# Coulomb–Coulomb exchange at order $\alpha^3$: no-pair part and full QED

## Statement

Two electrons of mass $m$ are bound to a fixed point nucleus of charge number $Z$, with $Z\alpha\ll1$, where $\alpha$ is the fine-structure constant. Orders in $\alpha$ are counted at fixed $Z$ relative to the hartree, $E_h=mc^2\alpha^2$. The derivations use units $\hbar=c=m=1$, in which the electrons repel with the potential $\alpha/r_{12}$.

The **no-pair** (projected Dirac–Coulomb) Hamiltonian is

$$H_{\rm np}=P\left(h_1+h_2+\frac{\alpha}{r_{12}}\right)P,\qquad h=\boldsymbol\alpha\cdot\mathbf p+\beta-\frac{Z\alpha}{r}.$$

Here $\boldsymbol\alpha$ and $\beta$ are the Dirac matrices in the standard representation, and $P$ projects both electrons on the positive-energy states of $h$.

The **full Coulomb–Coulomb exchange** is the sum of the two Coulomb-gauge QED graphs, ladder and crossed, in which two instantaneous Coulomb lines join the two electron lines. Intermediate states of both signs of energy are included. Graphs with transverse photons, self-energy or vertex parts, or vacuum polarisation are not part of this quantity.

At order $\alpha^3E_h$ each part of the exchange shifts a level by

$$\Delta E=C\,\alpha^3\,\langle\delta^3(\mathbf r_{12})\rangle\,E_h. \tag{1}$$

The expectation value is taken with the nonrelativistic wave function and is expressed in $a_0^{-3}$, where $a_0$ is the Bohr radius. The coefficients are:

| Part | Symbol | Coefficient | Value |
|---|---|---|---|
| Ladder, no pair | $C_{++}$ | $-\pi/2-5/3$ | -3.2375 |
| Ladder, two pairs | $C_{--}$ | $\pi/2-5/3$ | -0.0959 |
| Crossed, one pair | $C_\times$ | $2$ | 2.0000 |
| Full exchange | $C_{\rm QED}$ | $-4/3$ | -1.3333 |

The amount missing from the no-pair energy is therefore

$$\Delta E_{\rm QED}-\Delta E_{\rm np}=\left(\frac\pi2+\frac13\right)\alpha^3\langle\delta^3(\mathbf r_{12})\rangle\,E_h. \tag{2}$$

The coefficients do not depend on spin. A triplet has an antisymmetric spatial function, which vanishes at $\mathbf r_{12}=0$, so the shifts (1) act on singlet pairs. For a singlet with nonzero contact density, the no-pair term lies below the full one and is 2.43 times as large in magnitude. With more than two electrons, $\delta^3(\mathbf r_{12})$ is replaced by its sum over electron pairs.

## The $1s^2$ shell of Cu$^{25+}$

Beryllium-like copper has four electrons and $Z$ = 29, so that $Z\alpha$ = 0.212. The model assumed for its inner shell is the leading order in $1/Z$: two electrons in a singlet, each in the unscreened hydrogenic orbital $\phi=(Z^3/\pi)^{1/2}e^{-Zr}$, in atomic units. Pairs that involve an $n=2$ electron are separate terms of the sum over pairs and are not counted here.

The contact density of the shell is

$$\langle\delta^3(\mathbf r_{12})\rangle=\int\phi^4\,d^3r=\frac{4Z^6}{\pi}\int_0^\infty r^2e^{-4Zr}\,dr=\frac{Z^3}{8\pi}.$$

Inserting this in (2) and using $E_h=mc^2\alpha^2$ gives the scaling of the no-pair error:

$$\Delta E_{\rm QED}-\Delta E_{\rm np}=\left(\frac1{16}+\frac1{24\pi}\right)mc^2\,\alpha^2(Z\alpha)^3. \tag{3}$$

The factor $\alpha^2$ comes from the two Coulomb lines and the factor $(Z\alpha)^3$ from the contact density.

For copper the contact density is 970 $a_0^{-3}$, and the energy that multiplies $C$ in (1) is 10.3 meV. The model's shifts of order $\alpha^3E_h$, at leading order in $1/Z$, are:

| Contribution | Shift (meV) |
|---|---|
| Ladder, no pair | -33.22 |
| Ladder, two pairs | -0.98 |
| Crossed, one pair | 20.52 |
| Full exchange | -13.68 |
| Full minus no-pair | 19.54 |

The crossed graph supplies a positive correction, and the two-pair ladder a smaller negative one.

## Reduction to a contact coefficient

Both derivations start from a separation of scales. The bound electrons have momenta of order $Z\alpha$. Divide the integral over the exchanged momentum $k$ at a value $\lambda$ with $Z\alpha\ll\lambda\ll1$.

Below $\lambda$, the spinor products and energy denominators are expanded in powers of the momenta. This expansion advances in steps of $p^2/m^2c^2$, which is a step of $\alpha^2$ in atomic units. It gives the Schrödinger energy and corrections with even powers of $\alpha$, so its cutoff-independent part has no term of order $\alpha^3E_h$.

Above $\lambda$, the leading term follows on setting the external momenta, the binding energy and the nuclear potential to zero. The electrons then enter and leave at rest, and the projectors are those of free particles. The amplitude is a constant $U$, which in position space is the potential $U\delta^3(\mathbf r_{12})$.

Each Coulomb line carries $V(k)=4\pi\alpha/k^2$. For an isotropic integrand the loop measure is

$$\int\frac{d^3k}{(2\pi)^3}\,V(k)^2\,(\cdots)=8\alpha^2\int\frac{dk}{k^2}\,(\cdots). \tag{4}$$

Thus $U=\alpha^2\int_\lambda^\infty f(k)\,dk$ for some function $f$. The sum of the two regions does not depend on $\lambda$, so the terms of $U$ that vary with $\lambda$ cancel against the lower region. What remains is the **finite part**,

$$C=\operatorname{Fp}\int_0^\infty f(k)\,dk, \tag{5}$$

defined as the constant term in the expansion of $\int_\lambda^\infty f\,dk$ for small $\lambda$.

The level shift is $C\alpha^2\langle\delta^3(\mathbf r_{12})\rangle$ in units $\hbar=c=m=1$. Expressing the density in $a_0^{-3}$ supplies a factor $\alpha^3$, and expressing the energy in hartree supplies $\alpha^{-2}$. This gives the form (1), and it remains to find $f$ and its finite part.

In what follows $E=\sqrt{1+k^2}$. A normalised spinor $u$ of an electron at rest satisfies $\beta u=u$. Between any two such spinors the matrix $\boldsymbol\alpha$ has zero matrix elements, because it connects upper with lower components.

## First derivation: Hamiltonian perturbation theory with Pauli blocking

### Second-order energy

Give each electron its own quantised Dirac field, with normal-ordered densities $\rho_1$ and $\rho_2$. The identity of the electrons adds the terms with the final states interchanged; these are included by taking the expectation value of the contact potential with an antisymmetric wave function. In a box of volume $\Omega$ the interaction is

$$W=\frac1\Omega\sum_{\mathbf k}V(k)\,\rho_1(\mathbf k)\,\rho_2(-\mathbf k).$$

For one field in a state $|i\rangle$ of energy $\mathcal E_i$, define the spectrum of density excitations

$$S(k,\nu)=\sum_n|\langle n|\rho(\mathbf k)|i\rangle|^2\,\delta(\nu-\mathcal E_n+\mathcal E_i).$$

An intermediate state of $W$ is a product of one excitation of each field, and the two excitation energies add. Second-order Rayleigh–Schrödinger theory therefore gives the shift

$$-\frac1{\Omega^2}\sum_{\mathbf k}V(k)^2\iint\frac{S_1(k,\nu)\,S_2(k,\nu')}{\nu+\nu'}\,d\nu\,d\nu'. \tag{6}$$

### Spectrum of one electron at rest

The free projectors are $\Lambda_\pm(\mathbf k)=[E\pm(\boldsymbol\alpha\cdot\mathbf k+\beta)]/2E$. Their expectation values in a rest spinor are

$$a=u^\dagger\Lambda_+u=\frac{E+1}{2E},\qquad b=u^\dagger\Lambda_-u=\frac{E-1}{2E}.$$

Their elements between orthogonal rest spinors vanish, so the result is independent of spin.

The presence of one electron at rest changes the vacuum spectrum in two ways.

1. The density operator can scatter the electron to momentum $\mathbf k$. Summed over final spins the weight is $a$, and the excitation energy is $E-1$.
2. In the vacuum the density operator can create a pair made of an electron at rest in the state $u$ and a positron of momentum $\mathbf k$. Summed over positron spins the weight is $b$, and the excitation energy is $E+1$. When the state $u$ is occupied, the Pauli principle removes this excitation.

Hence $S=S_{\rm vac}+s$, with

$$s(k,\nu)=a\,\delta(\nu-E+1)-b\,\delta(\nu-E-1).$$

Terms of (6) that contain $S_{\rm vac}$ are present when one or both electrons are absent, so they are no part of the interaction between the two. The interaction is the term with $s_1s_2$. It equals $U/\Omega$, the expectation value of $U\delta^3(\mathbf r_{12})$ for two particles at rest in the box. With (4),

$$f(k)=\frac8{k^2}\left[-\frac{a^2}{2(E-1)}-\frac{b^2}{2(E+1)}+\frac{2ab}{2E}\right]. \tag{7}$$

The first term involves no pair and is the second-order term of $H_{\rm np}$. The second involves a pair in each field. The third involves a pair in one field and a scattering in the other; it is positive because it contains a single blocking sign. Using $k^2=(E-1)(E+1)$, the three terms become

$$f_{++}=-\frac{(E+1)^3}{k^4E^2},\qquad f_{--}=-\frac{(E-1)^3}{k^4E^2},\qquad f_\times=\frac2{E^3}.$$

### The no-pair integral

Substitute $k=2t/(1-t^2)$ with $0<t<1$. Then

$$E=\frac{1+t^2}{1-t^2},\qquad E+1=\frac2{1-t^2},\qquad E-1=\frac{2t^2}{1-t^2},\qquad dk=\frac{2(1+t^2)}{(1-t^2)^2}\,dt,$$

and the integrand is rational:

$$f_{++}\,dk=-\frac{1-t^2}{t^4(1+t^2)}\,dt=-\left(\frac1{t^4}-\frac2{t^2}+\frac2{1+t^2}\right)dt.$$

The cutoff $k=\lambda$ corresponds to $t=\tau=\lambda/(1+\sqrt{1+\lambda^2})$. Integration from $\tau$ to 1 gives

$$\int_\lambda^\infty f_{++}\,dk=-\left(\frac\pi2+\frac53\right)-\frac1{3\tau^3}+\frac2\tau+2\arctan\tau.$$

The last three terms are odd in $\tau$, and $\tau$ is odd in $\lambda$, so they contribute no constant. With $1/\tau=2/\lambda+\lambda/2+\dots$,

$$\int_\lambda^\infty f_{++}\,dk=-\frac8{3\lambda^3}+\frac2\lambda-\left(\frac\pi2+\frac53\right)+O(\lambda). \tag{8}$$

The two singular terms can be identified from (7). For small $k$,

$$a^2=1-\frac{k^2}2+\dots,\qquad\frac1{2(E-1)}=\frac1{k^2}\left(1+\frac{k^2}4+\dots\right),$$

so that $f_{++}=-8/k^4+2/k^2+\dots$. The first term is the second-order Coulomb interaction of Schrödinger theory. The second combines the leading corrections to the vertices (the Darwin term) and to the kinetic energy, which belong to order $\alpha^2E_h$. Both continue terms of the lower region, and the constant in (8) is

$$C_{++}=-\left(\frac\pi2+\frac53\right).$$

### The pair integrals

The two pair integrals converge at $k=0$, so their finite parts are ordinary integrals. Since $(E-1)/(E+1)=t^2$, we have $f_{--}=t^6f_{++}$, and

$$C_{--}=-\int_0^1\frac{t^2(1-t^2)}{1+t^2}\,dt=-\int_0^1\left(2-t^2-\frac2{1+t^2}\right)dt=\frac\pi2-\frac53.$$

For the one-pair term, $d(k/E)/dk=1/E^3$ gives

$$C_\times=2\left[\frac kE\right]_0^\infty=2.$$

In the sum the terms in $\pi$ cancel:

$$C_{\rm QED}=-\frac53-\frac53+2=-\frac43.$$

The pair terms alone add up to $\pi/2+1/3$, which is (2).

All three parts come mainly from momenta of order $mc$, where the positive crossed term offsets much of the negative no-pair term and the two-pair ladder stays small. The figure shows $kf(k)$ for each part and for their sum on a logarithmic $k$ axis, so that the signed area under each curve, taken over $\ln k$, is its coefficient $C$. The singular terms $-8/k^4+2/k^2$, whose finite part is zero, have been subtracted from $f_{++}$ and from the sum.

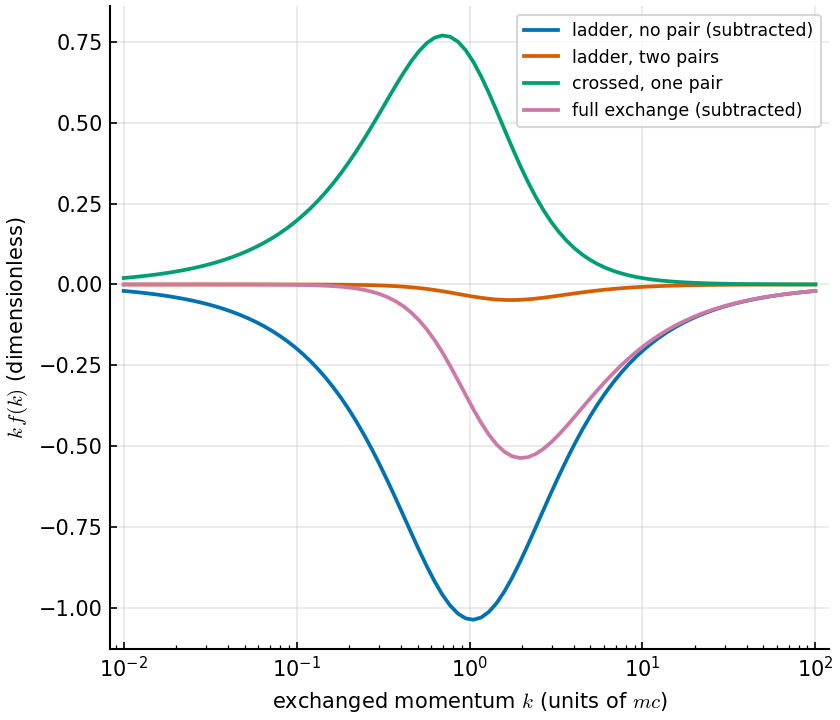

## Second derivation: Feynman graphs at imaginary frequency

This route obtains the full coefficient without splitting the propagator by the sign of the energy. It then extracts the separate parts by contour integration.

### The two graphs

Use the Coulomb-gauge Feynman rules in the following form. A Coulomb line gives $-iV(k)$, with the unit matrix at each vertex. An electron line of energy $p_0$ and momentum $\mathbf k$ gives $i(p_0-\boldsymbol\alpha\cdot\mathbf k-\beta)^{-1}$, with Feynman's prescription at the poles. The loop is integrated with $d\omega\,d^3k/(2\pi)^4$, and the sum of the graphs is $-iU$.

An electron at rest that absorbs energy $\omega$ and momentum $\mathbf k$ contributes

$$g(\omega)=u^\dagger\,\frac{1+\omega+\boldsymbol\alpha\cdot\mathbf k+\beta}{(1+\omega)^2-E^2+i0}\,u=\frac{2+\omega}{\omega^2+2\omega-k^2+i0}. \tag{9}$$

The spin-flip elements vanish. In the ladder graph the intermediate electrons have energies $1+\omega$ and $1-\omega$. In the crossed graph both have energy $1+\omega$. Therefore

$$U=i\int\frac{d\omega}{2\pi}\int\frac{d^3k}{(2\pi)^3}\,V(k)^2\left[g(\omega)g(-\omega)+g(\omega)^2\right]. \tag{10}$$

Under the frequency integral the bracket may be symmetrised in $\omega$, which turns it into $\tfrac12[g(\omega)+g(-\omega)]^2$.

For $k>0$ the poles of $g(\omega)$ lie at $\omega=E-1-i0$ and $\omega=-E-1+i0$. These poles and those of $g(-\omega)$ are in the second and fourth quadrants. Each factor $g$ falls as $\omega^{-1}$, so the integrand falls at least as fast as $\omega^{-2}$. The contour can thus be rotated to $\omega=iw$, with $i\int d\omega\to-\int dw$. From (9),

$$g(iw)+g(-iw)=-\frac{4k^2}{D},\qquad D=(k^2+w^2)^2+4w^2.$$

The factor $k^4$ in the square cancels the two Coulomb denominators. With (4) and the symmetry in $w$,

$$C_{\rm QED}=-\frac{64}\pi\operatorname{Fp}\int_0^\infty dk\int_0^\infty dw\,\frac{k^2}{D^2}. \tag{11}$$

### Interchange of the integrations

The finite part in (11) refers to a cutoff on $k$. To transfer it to $w$, multiply the integrand by $k^\eta$. At $\eta=0$ the integral over $w$ behaves as $k^{-4}$ for small $k$ and as $k^{-5}$ for large $k$. The regulated double integral therefore converges for $3<\eta<4$. Its integrand is positive, so by Tonelli's theorem both orders of integration give the same analytic function of $\eta$.

If $w$ is integrated first, the residues give a rational function of $E$ times $k^\eta$. Its expansion at small $k$ contains the powers $k^{\eta-4+2n}$, with $n=0,1,2,\dots$

If $k$ is integrated first, the substitution $k=q\sqrt w$ gives

$$\int_0^\infty\frac{k^{2+\eta}\,dk}{D^2}=w^{(\eta-5)/2}\int_0^\infty\frac{q^{2+\eta}\,dq}{[(q^2+w)^2+4]^2}.$$

The last integral is analytic at $w=0$, so the powers are $w^{(\eta-5)/2+n}$.

For a power $z^\sigma$ with $\sigma\ne-1$, the analytic continuation of $\int_0^1z^\sigma dz$ is $1/(\sigma+1)$, which is also its finite part. At $\eta=0$ neither series contains the exponent $-1$. Continuation to $\eta=0$ thus gives the finite part in either variable, and the two finite parts are equal.

### The full coefficient

Factor $D=(k^2+A^2)(k^2+B^2)$, where $A^2=w^2+2iw$, $B^2=w^2-2iw$, and $A$ and $B$ have positive real parts. Partial fractions give

$$\int_0^\infty\frac{k^2\,dk}{(k^2+A^2)(k^2+B^2)}=\frac\pi{2(A+B)}.$$

Differentiating once with respect to $A^2$ and once with respect to $B^2$,

$$\int_0^\infty\frac{k^2\,dk}{D^2}=\frac\pi{4AB(A+B)^3}.$$

Here $AB=w\sqrt{w^2+4}$ and $(A+B)^2=2w^2+2AB$. Put $w=(1-x)/\sqrt x$ with $0<x<1$. Then

$$AB=\frac{1-x^2}x,\qquad(A+B)^2=\frac{4(1-x)}x,\qquad\left|\frac{dw}{dx}\right|=\frac{1+x}{2x^{3/2}},$$

and (11) becomes

$$C_{\rm QED}=-16\operatorname{Fp}\int_0^\infty\frac{dw}{AB(A+B)^3}=-\operatorname{Fp}\int_0^1\frac{x\,dx}{(1-x)^{5/2}}.$$

A lower cutoff $w_0$ corresponds to an upper limit $x=1-y$, where $w_0=y/\sqrt{1-y}$. The integral is elementary:

$$\int_0^{1-y}\frac{x\,dx}{(1-x)^{5/2}}=\frac43+\frac2{3y^{3/2}}-\frac2{y^{1/2}}.$$

Since $y$ is $w_0$ times a power series in $w_0$ that starts with 1, the last two terms contain half-integer powers of $w_0$ and no constant. Hence

$$C_{\rm QED}=-\frac43.$$

### The no-pair part

Separate the two poles of (9):

$$g(iw)=\frac{E+1}{2E}\,\frac1{iw-(E-1)}+\frac{E-1}{2E}\,\frac1{iw+E+1}.$$

The first term is the retarded propagator of a positive-energy electron. With an instantaneous interaction it generates the perturbation series of $H_{\rm np}$. Its square has a double pole on one side of the real $w$ axis and integrates to zero, so the no-pair theory has no crossed graph.

In the ladder $g(iw)g(-iw)$, each mixed product has both poles on the same side and also integrates to zero. The two remaining products follow from $\int_{-\infty}^\infty dw/(w^2+\epsilon^2)=\pi/\epsilon$, with $\epsilon=E\mp1$. Inserted in (10), they give

$$C_{\pm\pm}=-\operatorname{Fp}\int_0^\infty\frac{dk}{k^4}\left[\left(E+\frac3E\right)\pm\left(3+\frac1{E^2}\right)\right]. \tag{12}$$

The integrand is even in $k$. Let $\Gamma$ run along the whole real axis and pass above the origin on a semicircle of radius $\lambda$. The semicircle contributes odd powers of $\lambda$, while the integral over $\Gamma$ is independent of $\lambda$. The finite part is therefore $\tfrac12\int_\Gamma$. The integrand falls at least as fast as $k^{-3}$, so $\Gamma$ can be closed in the upper half-plane.

The second bracket in (12) is rational. Its one singularity above $\Gamma$ is the pole of $1/E^2$ at $k=i$, which gives

$$\frac12\int_\Gamma\frac{dk}{k^4}\left(3+\frac1{1+k^2}\right)=\frac12\cdot2\pi i\cdot\frac1{2i}=\frac\pi2.$$

The first bracket has a cut along $k=i\kappa$, $\kappa>1$. On its right side $E=i\sqrt{\kappa^2-1}$, and on its left side $E$ has the opposite sign. The deformed contour descends on the left and ascends on the right, so

$$\frac12\int_\Gamma\frac{dk}{k^4}\left(E+\frac3E\right)=\int_1^\infty\frac{d\kappa}{\kappa^4}\left(\frac3{\sqrt{\kappa^2-1}}-\sqrt{\kappa^2-1}\right)=\int_0^1(3-4v^2)\,dv=\frac53,$$

where $v=\sqrt{1-\kappa^{-2}}$. Equation (12) then gives

$$C_{++}=-\frac53-\frac\pi2,\qquad C_{--}=-\frac53+\frac\pi2.$$

The term $\pi/2$ thus comes from the pole of the product of two projector factors $1/2E$, and it cancels in the complete ladder, whose coefficient is $-10/3$. The crossed graph is the remainder, $C_\times=-4/3+10/3=2$. The difference $C_{\rm QED}-C_{++}=\pi/2+1/3$ is again (2).

## What each route assumes

**Both routes** assume a fixed point nucleus, $Z\alpha\ll1$, and a nonrelativistic wave function with finite density at $\mathbf r_{12}=0$. Both use the Coulomb gauge, which defines the Coulomb–Coulomb part of the exchange. Both rest on the separation of scales that leads to (5), with free intermediate states and external electrons at rest in the upper region. They therefore determine the term of order $\alpha^3E_h$. Equation (3) and the copper values further assume unscreened $1s$ orbitals.

**The first route** assumes second-order perturbation theory in the Fock space of free electrons and positrons. It defines the interaction as the part of the energy that requires both electrons to be present. The signs of the pair terms come from the Pauli principle. Its regulator is a sharp cutoff on $k$, whose singular terms are identified with the Schrödinger and order-$\alpha^2$ contributions. It needs no frequency integral and no analytic continuation, and it obtains the full coefficient as the sum of three parts.

**The second route** assumes the Feynman rules with the Feynman prescription at the poles, which fixes the signs of the pair terms without a count of blocked states. It uses the rotation of the frequency contour, the interchange of integrations under the regulator $k^\eta$, and the analytic structure of $E$ in the complex $k$ plane. It obtains the full coefficient without projectors. Projectors enter when the no-pair theory is identified with the positive-energy pole of the propagator, and the crossed coefficient follows as a difference.